# Two-zone nulls with an imperfect compensator

A null ellipsometer whose compensator stands at azimuth $-\pi/4$ has two distinct null settings, $(P_1,A_1)$ and $(P_2,A_2)$, of its polarizer and analyzer. They obey

$$
\tan^2\psi=-\tan A_1\tan A_2,\qquad
\tan\!\left(P_1+\tfrac{\pi}{4}\right)\tan\!\left(P_2+\tfrac{\pi}{4}\right)=-\frac{1}{T_c^2},
$$

where $\psi$ is the amplitude angle of the sample and $T_c$ the slow-to-fast amplitude ratio of the compensator. The retardance appears in neither relation. Both are derived below without any expansion in the compensator errors.

## Premises and conventions

1. A monochromatic plane wave passes in turn through the polarizer, the compensator, a reflection at the sample, and the analyzer. Polarizer and analyzer are ideal linear polarizers. Multiple reflections between the components are left out of the model.

2. Fields have the time factor $e^{+i\omega t}$, so a delay multiplies an amplitude by a factor $e^{-i\delta}$ with $\delta>0$. Before and after reflection, the unit vectors $\hat p$ (in the plane of incidence) and $\hat s$ (normal to it) satisfy $\hat p\times\hat s=\hat k$, with $\hat k$ the propagation direction. Azimuths are counted from $\hat p$ towards $\hat s$. Settings that differ by $\pi$ are the same setting, and $A$ is taken between $-\pi/2$ and $\pi/2$.

3. The sample is isotropic and does not depolarize. It multiplies the $p$ and $s$ amplitudes by $r_p$ and $r_s$, both nonzero, with
$$
\rho=\frac{r_p}{r_s}=\tan\psi\,e^{i\Delta},\qquad 0<\psi<\frac{\pi}{2}.
$$

4. The compensator has orthogonal linear eigenpolarizations, its fast and slow axes. Relative to the fast amplitude, the slow amplitude is multiplied by
$$
\rho_c=T_c\,e^{-i\delta},\qquad T_c>0 .
$$
A value $T_c\neq1$ describes dichroism, and $\delta\neq\pi/2$ describes a departure from quarter-wave retardance. The fast axis is at azimuth $-\pi/4$.

5. The retardance satisfies $\sin\delta\neq0$. The main derivation also takes $\sin\Delta\neq0$; the case $\sin\Delta=0$ is treated separately.

## The field that reaches the sample

The polarizer at azimuth $P$ transmits a field proportional to $(\cos P,\sin P)$ in the basis $(\hat p,\hat s)$. Its common amplitude may depend on $P$, but it cancels from every null condition.

The fast axis is the unit vector $(1,-1)/\sqrt2$ and the slow axis is $(1,1)/\sqrt2$. The projections of the field on them are

$$
\frac{\cos P-\sin P}{\sqrt2}=\cos\!\left(P+\tfrac{\pi}{4}\right),\qquad
\frac{\cos P+\sin P}{\sqrt2}=\sin\!\left(P+\tfrac{\pi}{4}\right).
$$

The compensator multiplies the second projection by $\rho_c$. Adding the two vector components gives, up to a common factor,

$$
\begin{aligned}
E_p&=\frac{1}{\sqrt2}\left[\cos\!\left(P+\tfrac{\pi}{4}\right)+\rho_c\sin\!\left(P+\tfrac{\pi}{4}\right)\right],\\
E_s&=\frac{1}{\sqrt2}\left[-\cos\!\left(P+\tfrac{\pi}{4}\right)+\rho_c\sin\!\left(P+\tfrac{\pi}{4}\right)\right].
\end{aligned}
$$

Define

$$
t=\tan\!\left(P+\tfrac{\pi}{4}\right),\qquad \tau=T_c\,t,\qquad w=\rho_c t=\tau e^{-i\delta}.
$$

The quantities $t$ and $\tau$ are real. Division of the two field components gives the polarization ratio at the sample:

$$
\chi=\frac{E_p}{E_s}=\frac{w+1}{w-1}.
$$

Since $\sin\delta\neq0$, the number $w=\tau e^{-i\delta}$ is real only when $\tau=0$. Hence $w$ equals neither $1$ nor $-1$, and $\chi$ is finite and nonzero.

The setting $P=\pi/4$, for which $t$ is infinite, needs its own check. The field components then give $\chi=1$.

## The null condition

The analyzer passes the projection of the reflected field on $(\cos A,\sin A)$. Extinction requires

$$
r_pE_p\cos A+r_sE_s\sin A=0 .
$$

If $\cos A$ were zero, this would require $E_s=0$, which has just been excluded. Division by $r_sE_s\cos A$ is therefore allowed:

$$
\tan A=-\rho\chi .
$$

The left side is real. A polarizer setting can thus produce a null if and only if $\rho\chi$ is real, and the analyzer setting then follows. The polarizer makes the reflected light linear, and the analyzer is crossed with it.

For $P=\pi/4$ the product is $\rho\chi=\rho$, which is not real when $\sin\Delta\neq0$. Every null therefore has a finite $t$ under the main premises.

## The two polarizer settings

Multiply numerator and denominator of $\chi$ by $w^*-1$, where the star denotes complex conjugation:

$$
\chi=\frac{(w+1)(w^*-1)}{|w-1|^2}
=\frac{|w|^2-1+w^*-w}{|w-1|^2}.
$$

With $|w|^2=\tau^2$ and $w^*-w=2i\tau\sin\delta$ this becomes

$$
\chi=\frac{\tau^2-1+2i\tau\sin\delta}{|w-1|^2}.
$$

The denominator is positive. The condition that $\rho\chi$ be real is therefore

$$
\operatorname{Im}\left[e^{i\Delta}\left(\tau^2-1+2i\tau\sin\delta\right)\right]=0,
$$

or, written out,

$$
\tau^2\sin\Delta+2\tau\sin\delta\cos\Delta-\sin\Delta=0 .
$$

Since $\sin\Delta\neq0$, this is a quadratic equation in $\tau$. Its solutions are

$$
\tau=-\sin\delta\cot\Delta\pm\sqrt{1+\sin^2\delta\cot^2\Delta}.
$$

The quantity under the root is positive, so there are two distinct real solutions. Each fixes one polarizer azimuth modulo $\pi$ and, through $\tan A=-\rho\chi$, one analyzer azimuth modulo $\pi$. The instrument has exactly two nulls.

The product of the roots of a quadratic is its constant coefficient divided by its leading coefficient:

$$
\tau_1\tau_2=\frac{-\sin\Delta}{\sin\Delta}=-1 .
$$

Inserting $\tau_j=T_ct_j$ gives

$$
t_1t_2=\tan\!\left(P_1+\tfrac{\pi}{4}\right)\tan\!\left(P_2+\tfrac{\pi}{4}\right)=-\frac{1}{T_c^2}.
$$

This proves the polarizer relation. The retardance and the sample move both roots, but not their product. For $T_c=1$ the relation reads $t_1t_2=-1$, so the two polarizer azimuths differ by $\pi/2$. A difference other than $\pi/2$ shows that $T_c\neq1$.

## The two analyzer settings

The relation $\tau_1\tau_2=-1$ also connects the two polarization states incident on the sample. It gives

$$
w_2=\tau_2e^{-i\delta}=-\frac{e^{-i\delta}}{\tau_1}=-\frac{1}{\tau_1e^{i\delta}}=-\frac{1}{w_1^*}.
$$

Substitution into the formula for $\chi$ yields

$$
\chi_2=\frac{1-1/w_1^*}{-1/w_1^*-1}
=-\frac{w_1^*-1}{w_1^*+1}
=-\frac{1}{\chi_1^*}.
$$

Thus $\chi_1^*\chi_2=-1$, which is the condition $E_{p1}^*E_{p2}+E_{s1}^*E_{s2}=0$ divided by $E_{s1}^*E_{s2}$. The two nulls illuminate the sample with orthogonal polarization states, whatever the values of $T_c$ and $\delta$.

Now multiply the two analyzer conditions:

$$
\tan A_1\tan A_2=\rho^2\chi_1\chi_2=-\rho^2\frac{\chi_1}{\chi_1^*}
=-\frac{(\rho\chi_1)^2}{|\chi_1|^2}.
$$

The last step uses $\chi_1/\chi_1^*=\chi_1^2/|\chi_1|^2$. At a null $\rho\chi_1$ is real, so its square equals $|\rho|^2|\chi_1|^2$. Therefore

$$
\tan A_1\tan A_2=-|\rho|^2=-\tan^2\psi .
$$

This proves the analyzer relation. The product is negative, so one analyzer azimuth is positive and the other negative. The label 1 is given to the null with $A_1>0$. Since $\psi$ lies between $0$ and $\pi/2$ and $T_c$ is positive, the readings determine both without a sign ambiguity:

$$
\psi=\arctan\sqrt{-\tan A_1\tan A_2},\qquad
T_c=\frac{1}{\sqrt{-t_1t_2}} .
$$

A further consequence concerns the separate roles of the readings. The quadratic for $\tau$ contains $\delta$ and $\Delta$, but not $T_c$. The ratio $\chi$ depends on $\tau$ and $\delta$. Each analyzer reading is therefore independent of $T_c$; dichroism changes the polarizer readings through $t=\tau/T_c$.

## Retardance and phase from the same readings

Two nulls supply four angles, and the model contains four unknowns: $\psi$, $\Delta$, $T_c$ and $\delta$. The remaining two can also be found. For this step let $0<\delta<\pi$.

The squared modulus of $\tan A_1=-\rho\chi_1$ is $\tan^2A_1=\tan^2\psi\,|\chi_1|^2$. Replacing $\tan^2\psi$ by $-\tan A_1\tan A_2$ gives

$$
-\frac{\tan A_1}{\tan A_2}=|\chi_1|^2
=\frac{1+\tau_1^2+2\tau_1\cos\delta}{1+\tau_1^2-2\tau_1\cos\delta}.
$$

Call this ratio $q$. Forming $(q-1)/(q+1)$ on both sides removes the common terms:

$$
\frac{\tan A_1+\tan A_2}{\tan A_1-\tan A_2}
=\frac{2\tau_1\cos\delta}{1+\tau_1^2}.
$$

The left side equals $\sin(A_1+A_2)/\sin(A_1-A_2)$, as multiplication by $\cos A_1\cos A_2$ shows. On the right, $(1+\tau_1^2)/\tau_1=\tau_1+1/\tau_1=\tau_1-\tau_2$. Hence

$$
\cos\delta=\frac{T_c}{2}(t_1-t_2)\,\frac{\sin(A_1+A_2)}{\sin(A_1-A_2)} .
$$

This fixes $\delta$ in the stated interval. Since $t_1\neq t_2$, quarter-wave retardance is equivalent to $A_2=-A_1$.

The sum of the roots of the quadratic is $\tau_1+\tau_2=-2\sin\delta\cot\Delta$, so

$$
\cot\Delta=-\frac{T_c(t_1+t_2)}{2\sin\delta}.
$$

The cotangent leaves two choices of $\Delta$ that differ by $\pi$. To decide between them, solve the null condition for $\rho$:

$$
\rho=-\frac{\tan A_1}{\chi_1}=\tan A_1\,\frac{1-w_1}{1+w_1},\qquad
\operatorname{Im}\rho=\frac{2\tau_1\sin\delta\,\tan A_1}{|1+w_1|^2}.
$$

With $\tan A_1>0$ and $\sin\delta>0$, the sign of $\sin\Delta$ is the sign of $t_1$. Thus $\Delta$ lies between $0$ and $\pi$ for $t_1>0$, and between $-\pi$ and $0$ for $t_1<0$.

## The excluded cases

**Real reflection ratio.** Let $\sin\Delta=0$ while $\sin\delta\neq0$. For finite $t$ the null equation reduces to $2\tau\sin\delta\cos\Delta=0$, whose solution is $\tau=0$. The setting with infinite $t$ is now also a null, because $\chi=1$ makes $\rho\chi$ real. The two nulls have $\chi=-1$ and $\chi=1$, hence $\tan A=\rho$ and $\tan A=-\rho$. Their product is $-\rho^2=-\tan^2\psi$, so the analyzer relation survives. The polarizer product has the undefined form of zero times infinity. At these settings the light travels along one compensator axis alone, and $T_c$ cannot be obtained.

**No relative delay modulo $\pi$.** Let $\sin\delta=0$ while $\sin\Delta\neq0$. The quadratic gives $\tau=\pm1$, hence $w=\pm1$. The incident field is then purely $p$ or purely $s$, and it is extinguished at $A=\pi/2$ or $A=0$ for every value of $\psi$. These nulls carry no information on $\psi$. The retardance may therefore be unknown, but it must not be a multiple of $\pi$.

## Effect of small reading errors

Let the readings have small errors $dA_j$ and $dP_j$. For any angle $x$ at which the expressions are defined, $d\ln|\tan x|=2\,dx/\sin2x$. Differentiating the logarithm of the analyzer relation gives, to first order,

$$
d\psi=\frac{\sin2\psi}{2}\left(\frac{dA_1}{\sin2A_1}+\frac{dA_2}{\sin2A_2}\right).
$$

For the polarizer relation, $\sin[2(P+\pi/4)]=\cos2P$, so that

$$
\frac{dT_c}{T_c}=-\left(\frac{dP_1}{\cos2P_1}+\frac{dP_2}{\cos2P_2}\right).
$$

A common analyzer offset $dA_1=dA_2$ cancels from $\psi$ to first order when $A_2=-A_1$. A common polarizer offset cancels from $T_c$ to first order when $P_2=P_1+\pi/2$, because then $\cos2P_2=-\cos2P_1$.

## Numerical illustration: an oxidised silicon wafer

Consider a model oxidised silicon wafer with assumed ellipsometric angles $\psi=$ 40° and $\Delta=$ 80°. The compensator is slightly dichroic, with $T_c=$ 0.98, and has an assumed retardance $\delta=$ 87°. The results below belong to this model.

The quadratic has the roots $\tau_1=$ 0.83930 and $\tau_2=$ −1.1915. Division by $T_c$ gives $t_1=$ 0.85643 and $t_2=$ −1.2158, from which the polarizer azimuths follow. The condition $\tan A=-\rho\chi$ gives the analyzer azimuths. All four angles are then rounded to a scale division of 0.01°, and the rounded values serve as readings.

For comparison, suppose that a single null is evaluated as if the compensator were ideal, with $T_c=1$ and $\delta=\pi/2$. Then $w=-it$ and

$$
\rho=\tan A\,\frac{1+it}{1-it}=\tan A\,e^{2i(P+\pi/4)} .
$$

This assigns $\psi=|A|$ to either null. It assigns $\Delta=2P+\pi/2$ for $A>0$ and $\Delta=2P-\pi/2$ for $A<0$, modulo $2\pi$.

| Quantity, in degrees | Null 1 | Null 2 |
|---|---:|---:|
| Polarizer reading $P$ | -4.42 | 84.44 |
| Analyzer reading $A$ | 41.46 | -38.55 |
| $\psi$ from this null alone | 41.46 | 38.55 |
| $\Delta$ from this null alone | 81.16 | 78.88 |

Each of these single-null values of $\psi$ and $\Delta$ is wrong by more than 1°.

Now use both nulls and no prior value of $T_c$ or $\delta$. The analyzer readings give

$$
\psi=\arctan\sqrt{-\tan A_1\tan A_2},
$$

which evaluates to 40.00°. The polarizer readings give $T_c=1/\sqrt{-t_1t_2}=$ 0.9800. The formula for $\cos\delta$ then yields $\delta=$ 87.00°, and the formula for $\cot\Delta$, with $t_1>0$, yields $\Delta=$ 80.00°.

Rounding changes each reading by at most half a scale division. The first-order error formulas then bound the error of $\psi$ by 0.0050° and that of $T_c$ by 1.7 × 10⁻⁴. The recovered values lie within these bounds of the model's input values.

How does the compensator's retardance affect the value obtained for $\psi$? The plot shows the values from each null alone and from both together against $\delta$, calculated from unrounded null settings with $\psi=$ 40°, $\Delta=$ 80° and $T_c=$ 0.98 held fixed. The single-null values agree only at quarter-wave retardance and depart from it in opposite directions, while the value from both nulls stays at 40° throughout.

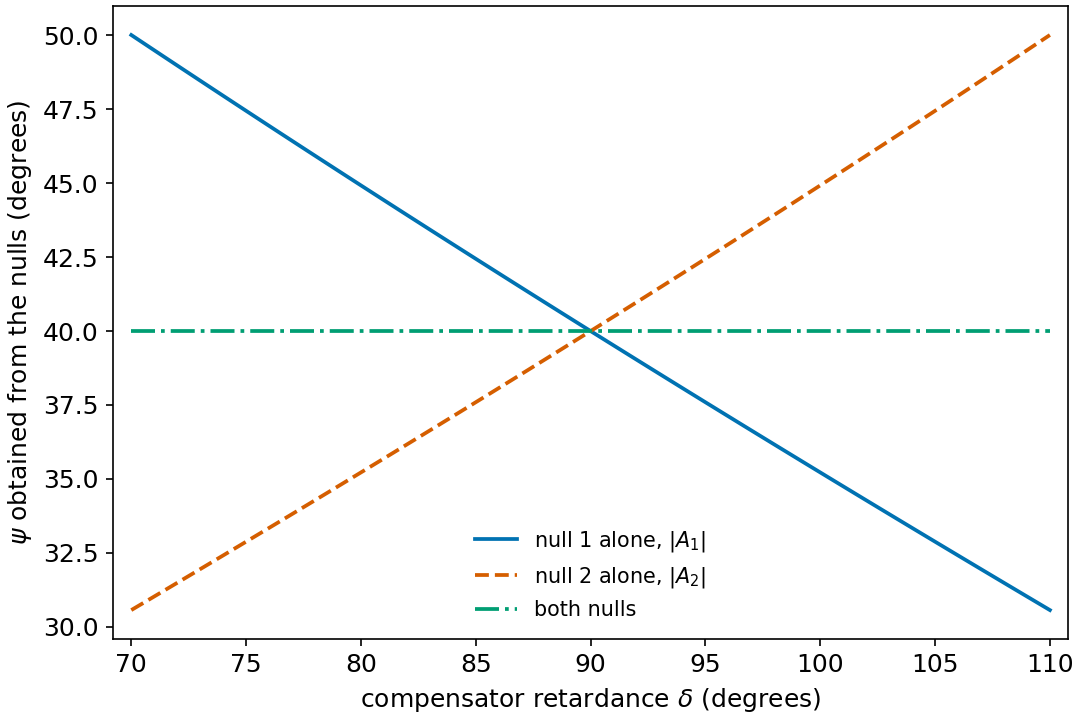

